# How irregular are the wide gaps in a jammed row?

Bulky molecules land at random on a row of silicon dimers. Each bonds to one dimer for good and blocks the dimer on either side, until no more fit. In this model the row is closed into a ring of $L=55$ dimers, which removes end effects, and the distribution of the final count $N$ is calculated exactly. Two readings are enough to find how strongly the number of wide gaps fluctuates.

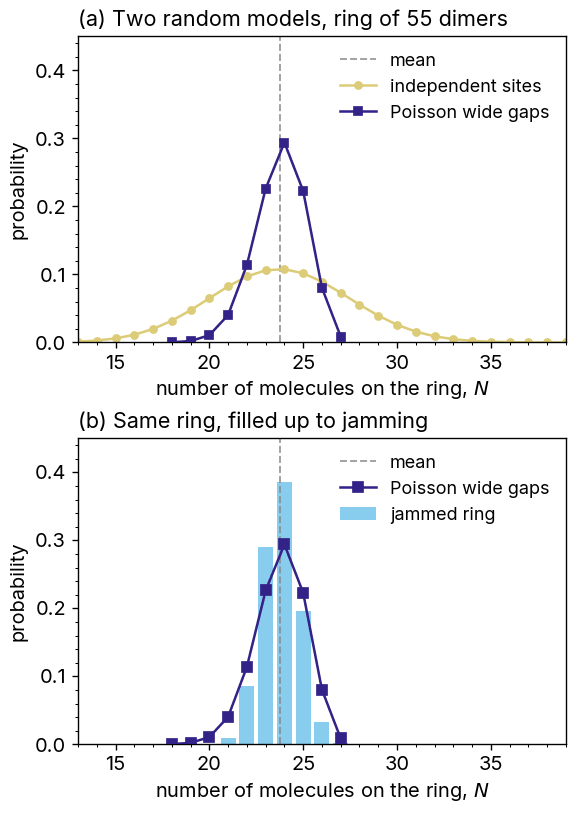

**The yellow curve sets the scale.** Read the mean $\bar N$ at the dashed line, to about ±0.1. If sites were filled independently with the same mean, the variance would be

$$\bar N\,(1-\bar N/L)\approx 13.5.$$

**The dark blue curve adds exclusion.** At jamming, neighbouring molecules are separated by one or two bare dimers. If $X$ gaps are wide (two bare dimers), then $L=2N+X$. Your reading of $\bar N$ gives

$$\bar X=L-2\bar N\approx 7.4\pm0.2.$$

One wide gap more or less changes $N$ by only half a molecule. For Poisson-distributed $X$, restricted to the odd values that this ring allows, the variance of $N$ is therefore $\bar X/4\approx1.85$.

**The bars add the real filling process.** The tallest bar reaches $P=0.385\pm0.005$, and the dashed line stands $d\approx0.2$ to its left. Treating the distribution as Gaussian near its top,

$$\sigma^2=\frac{e^{-d^2/\sigma^2}}{2\pi P^2}\approx1.03.$$

The variance of $X$ is four times this, so its ratio to the mean, the Fano factor, is

$$F=\frac{4\sigma^2}{\bar X}=\frac{4\times1.03}{7.4}\approx0.56\pm0.04.$$

Most of the uncertainty comes from the position of the dashed line, which enters both $d$ and $\bar X$. The exact long-ring value, $4e^{-2}=0.54$, lies within it.

**What makes $F$ smaller than 1?** Wide gaps need not avoid one another. Suppose that each gap is wide independently, with probability $p=\bar X/\bar N\approx0.31$. The spacing between molecules is then 2 or 3 sites, with mean $2+p$ and variance $p(1-p)$. For a long ring, renewal theory gives $\mathrm{Var}(N)/L=p(1-p)/(2+p)^3$, and hence

$$F_{\rm indep}=\frac{4(1-p)}{(2+p)^2}\approx0.52.$$

This agrees with the estimate within its uncertainty. Fitting gaps of just two sizes into a fixed length is thus enough to produce all of the narrowing from squares to bars. The exact value lies slightly above $F_{\rm indep}$, so the correlations between gaps left by the order of arrival broaden the distribution a little, but too weakly to detect with these two readings.